\section*{Figure-of-merit scaling of the heavy-ion upset rate}

\subsection*{Problem}

A model SOI SRAM has one sensitive slab per cell: a square piece of film of thickness $t=$ 50 nm and side $a=$ 20000 nm, with face area $A=a^2$. The array has $N=$ 10000 identical cells and is exposed for a time $T=$ 1000000 s. The following premises hold.

\begin{itemize}
\item Ions travel in straight lines. The side $a$ is more than ten times the longest path used below, $2s_{\max}$, and edge effects are left out: each slab is treated as a piece of a laterally unbounded film, which every track enters and leaves through the two faces. The linear energy transfer (LET) $L$, here the energy deposited per unit path length, is constant along a track inside the slab.
\item The path that counts is the geometric chord of the unbounded film, clipped at $s_{\max}$: a longer chord deposits energy over the length $s_{\max}$. The ratio is $r=s_{\max}/t=$ 10.
\item An upset is a crossing that creates at least $n_c$ electron--hole pairs in the slab. The assumed critical number is $n_c=$ 3000, and the assumed energy per pair is $w=$ 4 eV.
\item The ion flux is isotropic at every LET and the same at every cell. Its omnidirectional integral form is $\Phi(>L)=K/L^2$ for $L_c/(2r)\le L\le L_c$, where $L_c$ is the threshold LET at normal incidence. The assumed reference point is $\Phi_0=$ 0.001 cm$^{-2}$\,s$^{-1}$ at $L_0=$ 200 eV/nm.
\end{itemize}

Omnidirectional means integrated over all $4\pi$ of solid angle, so the flux per unit solid angle is $\Phi/(4\pi)$. Integral means that all ions with LET above $L$ are counted.

Find

\begin{enumerate}
\item[(a)] the threshold $L_c$ and the flux constant $K$;
\item[(b)] the upset rate $R$ of one cell and the expected number of upsets in the array during $T$;
\item[(c)] the share of upsets caused by ions with $L<L_c$;
\item[(d)] the factor by which $R$ grows when $s_{\max}$ is doubled at fixed $t$, $A$ and $L_c$.
\end{enumerate}

\subsection*{Solution: the formula}

The upset rate of one cell is
\begin{equation}
R=\frac{A K}{2L_c^2}\left[1+2\ln\frac{s_{\max}}{t}\right],
\qquad L_c=\frac{n_c w}{t}.
\label{eq:rate}
\end{equation}
It has the figure-of-merit form
\begin{equation}
R=C\,\frac{A}{L_c^2},
\qquad C=\frac{K}{2}\left[1+2\ln r\right].
\label{eq:fom}
\end{equation}
The coefficient $C$ contains the environment through $K$ and the clip on the path, relative to the film thickness, through $r$. The cell enters otherwise through $A$ and $L_c$. At normal incidence every ion with $L\ge L_c$ that hits the face causes an upset, so $A$ is also the upset cross-section above threshold in a normal beam.

\subsection*{Proof}

\paragraph{Crossing rate.} Let $\theta$ be the angle between the track and the slab normal, and let $\mu=|\cos\theta|$. A face presents the projected area $A\mu$. Counting both senses of travel, ions with LET above $L$ cross the slab at the rate
\begin{equation}
A\,\frac{\Phi(>L)}{4\pi}\;4\pi\int_0^1\mu\,d\mu=\frac{A}{2}\,\Phi(>L).
\label{eq:cross}
\end{equation}

\paragraph{Chord law.} By the same weighting, the values of $\mu$ among crossing ions have the density $2\mu$ on $0<\mu<1$. The geometric chord is $t/\mu$, and it exceeds $s\ge t$ when $\mu<t/s$. With the clip at $s_{\max}$,
\begin{equation}
P(>s)=
\begin{cases}
1, & s<t,\\
\displaystyle\int_0^{t/s}2\mu\,d\mu=\left(\frac{t}{s}\right)^2, & t\le s<s_{\max},\\
0, & s\ge s_{\max}.
\end{cases}
\label{eq:chord}
\end{equation}
The step at $s_{\max}$ means that a fraction $(t/s_{\max})^2$ of the crossings has a path equal to $s_{\max}$.

\paragraph{Mean square path.} Writing $s^2=2\int_0^s x\,dx$ and averaging over the crossings gives
\begin{equation}
\langle s^2\rangle=2\int_0^\infty x\,P(>x)\,dx
=t^2+2t^2\int_t^{s_{\max}}\frac{dx}{x}
=t^2\left[1+2\ln\frac{s_{\max}}{t}\right].
\label{eq:meansq}
\end{equation}

\paragraph{Upset rate.} An ion with path $s$ causes an upset when $Ls\ge n_c w=L_c t$, that is, when $L\ge L_c t/s$. Since the flux is isotropic at every LET, the chord law is the same for all $L$, and
\begin{equation}
R=\frac{A}{2}\left\langle\Phi\!\left(>\frac{L_c t}{s}\right)\right\rangle
=\frac{AK}{2L_c^2t^2}\,\langle s^2\rangle .
\label{eq:average}
\end{equation}
Inserting \eqref{eq:meansq} gives \eqref{eq:rate}. The paths run from $t$ to $s_{\max}$, so the flux law is used for $L_c/r\le L\le L_c$, inside its stated range. \hfill$\square$

\subsection*{Solution: the numbers}

\paragraph{(a) Threshold and flux constant.} The critical energy is $n_c w=$ 12000 eV. Dividing by the film thickness gives
\begin{equation}
L_c=\frac{n_c w}{t}=240\ \mathrm{eV/nm}.
\end{equation}
The reference LET $L_0$ lies inside the range of the power law, so
\begin{equation}
K=\Phi_0L_0^2=40\ \mathrm{eV^2\,nm^{-2}\,cm^{-2}\,s^{-1}}.
\end{equation}

\paragraph{(b) Upset rate.} The face area is $A=a^2=$ 4.00 × 10⁻⁶ cm$^2$, and the clipped path is $s_{\max}=rt=$ 500 nm. The bracket in \eqref{eq:rate} is
\begin{equation}
1+2\ln r=5.61.
\end{equation}
The flux above the normal-incidence threshold is $K/L_c^2=$ 6.94 × 10⁻⁴ cm$^{-2}$\,s$^{-1}$. Half the product of area, flux and bracket is
\begin{equation}
R=7.78 \times 10^{-9}\ \mathrm{s^{-1}}\quad\text{per cell}.
\end{equation}
The corresponding coefficient in \eqref{eq:fom} is $C=$ 112 eV$^2$\,nm$^{-2}$\,cm$^{-2}$\,s$^{-1}$. Expected numbers add over cells, so the array has
\begin{equation}
NRT=77.8
\end{equation}
expected upsets during the exposure. This is a result of the model with its assumed flux and critical pair number.

\paragraph{(c) Ions below the normal-incidence threshold.} Ions with $L\ge L_c$ cause an upset at every angle, because every path is at least $t$. By \eqref{eq:cross} they contribute $AK/(2L_c^2)$, which is the term 1 in the bracket. The logarithmic term therefore belongs to ions with $L<L_c$, which need an inclined track. A direct calculation confirms this: their differential flux is $-d\Phi/dL$ with $\Phi=K/L^2$, and the fraction of their paths that is long enough is $(L/L_c)^2$, so that
\begin{equation}
\frac{A}{2}\int_{L_c/r}^{L_c}\left(-\frac{d\Phi}{dL}\right)\left(\frac{L}{L_c}\right)^2dL
=\frac{AK}{L_c^2}\int_{L_c/r}^{L_c}\frac{dL}{L}
=\frac{AK}{L_c^2}\ln r .
\end{equation}
Their share of the upsets is
\begin{equation}
\frac{2\ln r}{1+2\ln r}=82.2\,\%.
\end{equation}
Most upsets in this model thus come from ions that could not upset the cell at normal incidence.

\paragraph{(d) Doubling the longest path.} With $s_{\max}$ doubled, $r$ doubles too, and the flux law is used down to $L_c/(2r)$, the lower end of its stated range. The prefactor in \eqref{eq:rate} is unchanged, and the rate grows by the factor
\begin{equation}
\frac{1+2\ln(2r)}{1+2\ln r}=1.25.
\end{equation}
The longest path enters through a logarithm, so doubling it adds the fixed amount $AK\ln 2/L_c^2$ to the rate, whatever the initial $r$, as long as the power law covers the LET range used and the side $a$ is much larger than the doubled path, so that edge effects can be left out.

The logarithmic growth with the longest path is shown by the expected number of upsets $NRT$, plotted against $r$ on a logarithmic axis with $t$, $A$, $L_c$, $K$, $N$ and $T$ held fixed. Ions with $L\ge L_c$ contribute a constant number, while the contribution of ions with $L<L_c$ rises from zero along a straight line and is the larger one above $r=\sqrt{e}\approx$ 1.65. From the given $r$ to the doubled value at the right end of the axis, the total rises from 77.8 to 97.1.

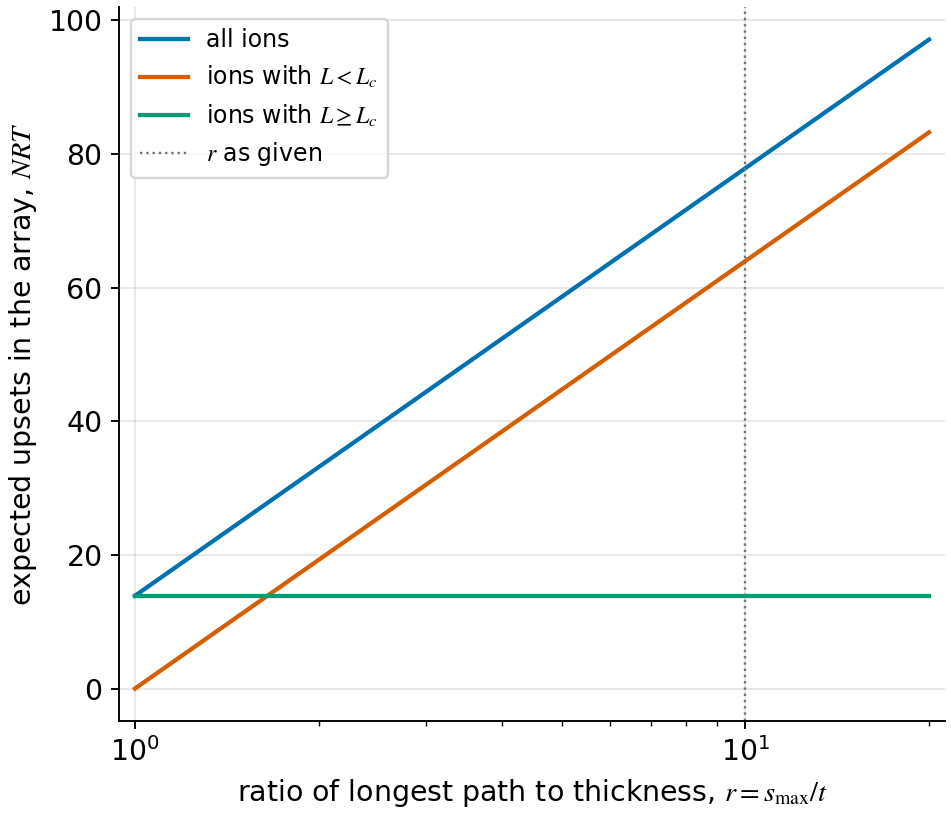

